# Unitarity and equal splitting fix the 120° hybrid but not the 90° hybrid

## Problem 1: what a coupler may do to fringes

**Lecturer:** Take a linear, lossless, reflection-free coupler with $N$ single-mode inputs and $N$ single-mode outputs. Output amplitudes are $b=Ua$ with $U^\dagger U=1$, and $|{\rm amplitude}|^2$ is power. Fields vary as $e^{-i\omega t}$. The coupler splits equally: $|U_{kj}|^2=1/N$ for all $k,j$. A signal $s\,e^{i\delta}$ enters input $p$ and a local oscillator $l$ enters a different input $q$, with $s,l>0$ and equal frequency and polarisation. Find the output powers and the condition that unitarity puts on the fringe phases.

**Student:** I square the sum of the two contributions at output $k$:

$$P_k=\left|U_{kp}\,s\,e^{i\delta}+U_{kq}\,l\right|^2=\frac1N\left[s^2+l^2+2sl\cos(\delta+\varphi_k)\right],\qquad \varphi_k=\arg(U_{kp}U_{kq}^*).$$

**Lecturer:** Now use the orthogonality of columns $p$ and $q$. From $\sum_k U_{kp}U_{kq}^*=0$ and equal moduli you get

$$\sum_{k=1}^N e^{i\varphi_k}=0 .$$

**Student:** Why bring in orthogonality? I would have just demanded that the total power stay put.

**Lecturer:** That demand is the same condition. The total is $s^2+l^2$ for every $\delta$ if and only if $\sum_k\cos(\delta+\varphi_k)=0$ for every $\delta$, which says that the phasors add to zero.

**Student:** But I can add a phase shifter at any port. Doesn't that make the $\varphi_k$ arbitrary?

**Lecturer:** A phase at output $k$ multiplies $U_{kp}$ and $U_{kq}$ alike and cancels in $\varphi_k$. A phase at an input shifts all $\varphi_k$ by the same amount. The differences between the $\varphi_k$ belong to the coupler.

## Problem 2: three ports

**Lecturer:** Set $N=3$. Find the fringe spacing for any two inputs, and then the whole matrix.

**Student:** I'd like fringes at $0$, $\pi/2$ and $\pi$, so that one output gives me the quadrature. What forbids it?

**Lecturer:** Add the phasors: $1+i-1=i$. The total power would contain the term $-\tfrac23\,sl\sin\delta$, so the device would have to gain or lose power as $\delta$ varies.

**Student:** Then let me solve it properly. I measure phases from the first output, so $1+e^{i\alpha}+e^{i\beta}=0$. Then $|1+e^{i\alpha}|=1$, or $2+2\cos\alpha=1$, so $\cos\alpha=-\tfrac12$ and $\alpha=\pm2\pi/3$. The remaining phasor is $-1-e^{i\alpha}=e^{-i\alpha}$. The three fringes are 120° apart, and the sign merely sets their order.

**Lecturer:** For the matrix, choose port phases that make the first row and first column of $\sqrt3\,U$ equal to 1. Columns 2 and 3 are each orthogonal to column 1, so your argument applies to both. With $w=e^{2\pi i/3}$ each is $(1,w,w^2)$ or $(1,w^2,w)$.

**Student:** Could both be the same one?

**Lecturer:** Then their inner product would be nonzero. One is $(1,w,w^2)$ and the other $(1,w^2,w)$, so up to port phases and relabelling

$$U=\frac1{\sqrt3}\begin{pmatrix}1&1&1\\1&w&w^2\\1&w^2&w\end{pmatrix},$$

the discrete Fourier matrix. No continuous parameter is left.

## Problem 3: four phasors

**Lecturer:** Set $N=4$ and keep two inputs. What do four unit phasors $z_k=e^{i\varphi_k}$ with zero sum look like?

**Student:** By analogy, a square?

**Lecturer:** Test the analogy with $1,-1,u,-u$ for any $|u|=1$. The sum is zero, and the figure is a square just for $u=\pm i$.

**Student:** Fine, but there might be other solutions, with no antiphase pairs at all.

**Lecturer:** Consider the polynomial whose roots are the phasors:

$$\prod_{k=1}^4(t-z_k)=t^4-e_1t^3+e_2t^2-e_3t+e_4 .$$

Here $e_1=\sum_k z_k=0$. The coefficient $e_3$ sums the products of three phasors. Each such product is $e_4$ divided by the missing phasor, and $1/z_k=z_k^*$, so

$$e_3=e_4\sum_k z_k^*=e_4\,e_1^*=0 .$$

**Student:** So the polynomial is even in $t$, and its roots come in pairs $\pm z$, repeated roots included.

**Lecturer:** That is the result: for any two inputs the four outputs form two antiphase pairs, $\{z,-z\}$ and $\{z',-z'\}$. Let $\theta$ be the angle between the two lines on which the pairs lie, taken between $0$ and $\pi/2$. The phasor sum vanishes for each $\theta$.

## Problem 4: does the rest of the matrix remove the freedom?

**Student:** Here I object. You used two columns. A 4×4 coupler has four, and six orthogonality conditions. Perhaps the other two columns force $\theta=\pi/2$.

**Lecturer:** Then find every equally splitting 4×4 unitary. Choose port phases so that the first row and first column of $2U$ are all 1.

**Student:** Each further column sums to zero and contains a 1, so by Problem 3 it also contains a $-1$. I order the outputs so that column 2 is $(1,-1,u,-u)$.

**Lecturer:** Column 3 has its $-1$ either in row 2 or, after a possible exchange of outputs 3 and 4 with $u$ renamed, in row 3.

- Row 2: column 3 is $(1,-1,v,-v)$. Its inner product with column 2 is $2+2u^*v=0$, so $v=-u$.
- Row 3: column 3 is $(1,v,-1,-v)$. The inner product is $1-v-u^*+u^*v=(1-u^*)(1-v)=0$, so $v=1$ or $u=1$.

**Student:** And column 4?

**Lecturer:** The rows of a unitary matrix are orthogonal too, so every row below the first sums to zero. That fixes column 4. In each case, reordering the ports and naming the remaining free phase $u$ gives

$$U(u)=\frac12\begin{pmatrix}1&1&1&1\\1&1&-1&-1\\1&-1&u&-u\\1&-1&-u&u\end{pmatrix},\qquad |u|=1 .$$

All six orthogonality conditions hold for every $u=e^{i\theta}$.

**Student:** So the angle survives. Is it the same for all pairs of inputs?

**Lecturer:** Divide the columns entry by entry. Columns 1 and 2 have ratios $\pm1$, and so have columns 3 and 4. In those two input pairs the antiphase pairs lie on one line, whatever $u$ is. The other four input pairs have ratios $\pm1,\pm u$ and share the angle $\theta$.

**Student:** That's a matrix on paper. Can a lossless circuit reach every $\theta$?

**Lecturer:** Use four lossless 2×2 couplers, each with the matrix

$$B=\frac1{\sqrt2}\begin{pmatrix}1&1\\1&-1\end{pmatrix}$$

in suitable port phases. Inputs 1 and 2 enter coupler A, and inputs 3 and 4 enter coupler B. The lower output of coupler B passes a phase shifter $e^{i\theta}$. The two upper outputs meet in a third coupler, which feeds outputs 1 and 2. The two lower outputs meet in a fourth, which feeds outputs 3 and 4. Input 3, for example, reaches the outputs as $\tfrac12(1,-1,e^{i\theta},-e^{i\theta})$. The product of the stages is $U(e^{i\theta})$, so one phase shifter sets the angle while the splitting stays equal.

## Problem 5: the silicon multimode coupler

**Student:** If unitarity leaves $\theta$ open, why should a 4×4 multimode coupler give a quadrature?

**Lecturer:** Because of its mode phases. Model the silicon multimode section as a region of width $W$ with hard walls, effective index $n$ and modes $\sin(m\pi x/W)$, $m=1,2,\dots$ With $k=2\pi/\lambda$, take the paraxial propagation constants

$$\beta_m=kn-\frac{(m\pi/W)^2}{2kn}.$$

Neglect loss and reflection. Find the length at which mode $m$ acquires $e^{-i\pi m^2/4}$, apart from a common phase, and then the coupler matrix.

**Student:** The length follows from $\pi^2L/(2knW^2)=\pi/4$:

$$L=\frac{nW^2}{\lambda}.$$

**Lecturer:** For a wavelength of 1550 nm, an assumed effective index of 2.8 and an assumed width of 8000 nm, the model gives $L=$ 1.16 × 10⁵ nm. Now the phases. Put $\eta=e^{-i\pi/4}$. For odd $m$, $m^2$ leaves remainder 1 on division by 8, so the factor is $\eta$. For even $m$ it is $(-1)^{m/2}$. Both cases are contained in

$$e^{-i\pi m^2/4}=\tfrac12\left[\eta-\eta(-1)^m+2\cos\frac{m\pi}2\right].$$

**Student:** What does that buy us?

**Lecturer:** Each term is a translation of the sine modes. Continue the input field $f(x)$ as an odd function of period $2W$. The output field is then

$$g(x)=\tfrac12\left[\eta f(x)-\eta f(x+W)+f(x+\tfrac W2)+f(x-\tfrac W2)\right].$$

Centre port $k$ at $(2k-1)W/8$ on both sides, with identical, symmetric port fields that fit within $W/4$. Light in input 1 is a copy at $W/8$ and, by the odd continuation, a negative copy at $-W/8$.

**Student:** Let me follow them. The unshifted term puts $\eta$ at output 1. A shift by $W/2$ puts $+1$ at output 3 and, from the negative copy, $-1$ at output 2. The shift by $W$ carries $-\eta$ times the negative copy to $7W/8$, so output 4 gets $+\eta$.

**Lecturer:** The other inputs go the same way:

$$U_{\rm MMI}=\frac12\begin{pmatrix}\eta&-1&1&\eta\\-1&\eta&\eta&1\\1&\eta&\eta&-1\\\eta&1&-1&\eta\end{pmatrix}.$$

**Student:** For inputs 1 and 2 the phasors $4U_{k1}U_{k2}^*$ are $-\eta,\,-\eta^*,\,\eta^*,\,\eta$. That's a square!

**Lecturer:** So $\theta=\pi/2$ in this model, and it comes from the quadratic mode phases together with the chosen length and port positions. Unitarity supplies the antiphase pairs.

## Problem 6: the coherent receiver

**Lecturer:** Put the signal $s\,e^{i\delta}$ into input 1 of this coupler and the local oscillator $l$ into input 2. Which balanced differences give the two quadratures?

**Student:** The antiphase pairs are outputs 1 and 4, and outputs 2 and 3. Subtracting removes $s^2+l^2$:

$$P_4-P_1=sl\cos\left(\delta-\tfrac\pi4\right),\qquad P_2-P_3=sl\sin\left(\delta-\tfrac\pi4\right).$$

And if I move the oscillator to input 4, for a symmetric layout?

**Lecturer:** Then $4U_{k1}U_{k4}^*=1,-1,-1,1$. Outputs 1 and 4 are now in phase with each other, and so are outputs 2 and 3, so both differences vanish. The single outputs depend on $\delta$ through $\pm\cos\delta$, and the sine is lost. Inputs 2 and 3 fail likewise. They are the two collinear input pairs of Problem 4. The pairs (1,2), (1,3), (2,4) and (3,4) work.

**Student:** Suppose I send light into one input at a time and find a quarter of the power at every output. Haven't I verified the hybrid?

**Lecturer:** Every $U(e^{i\theta})$ passes that test. Replace the coupler by the circuit of Problem 4, with the signal in input 1 and the oscillator in input 3. Its balanced differences are

$$X=P_1-P_2=sl\cos\delta,\qquad Y=P_3-P_4=sl\cos(\delta-\theta).$$

Take $\theta=$ 80° and a true signal phase $\delta=$ 30°. What does a receiver report if it assumes a perfect quadrature?

**Student:** It takes $\arctan(Y/X)$, since $X>0$ here. That gives 36.58°, an error of 6.58°. So the light is spoiled?

**Lecturer:** No, the information is intact while $\sin\theta\ne0$. Expand $\cos(\delta-\theta)$ and solve for the missing quadrature:

$$sl\sin\delta=\frac{Y-X\cos\theta}{\sin\theta}.$$

With this correction the arctangent returns 30.00°.

Compare the phase error of a receiver that assumes a perfect quadrature, for three fixed angles $\theta$, with the error after the correction at $\theta=$ 80°, both plotted against the true phase $\delta$. The uncorrected error varies with $\delta$, and its peak grows as $\theta$ moves away from a right angle. The corrected error stays at zero throughout.

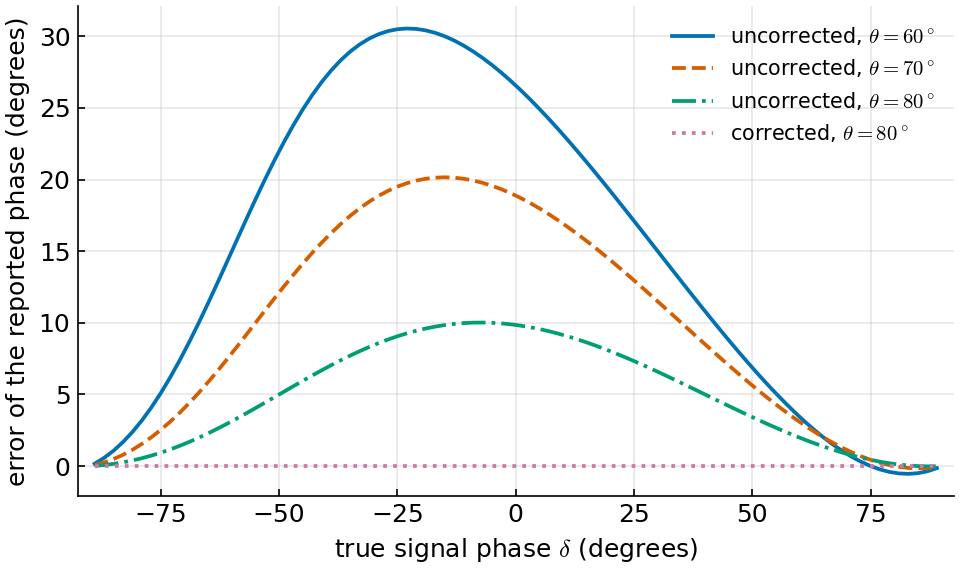

**Student:** So for three ports I can take the angle from unitarity and equal splitting, but for four I must determine it.

**Lecturer:** Yes. With three ports those two premises give 120° for every pair of inputs. With four they give two antiphase pairs, and $\theta$ follows from the phases built into the design (mode phases in the multimode coupler, the phase shifter in the circuit of Problem 4) or from the relative phase of the measured fringes.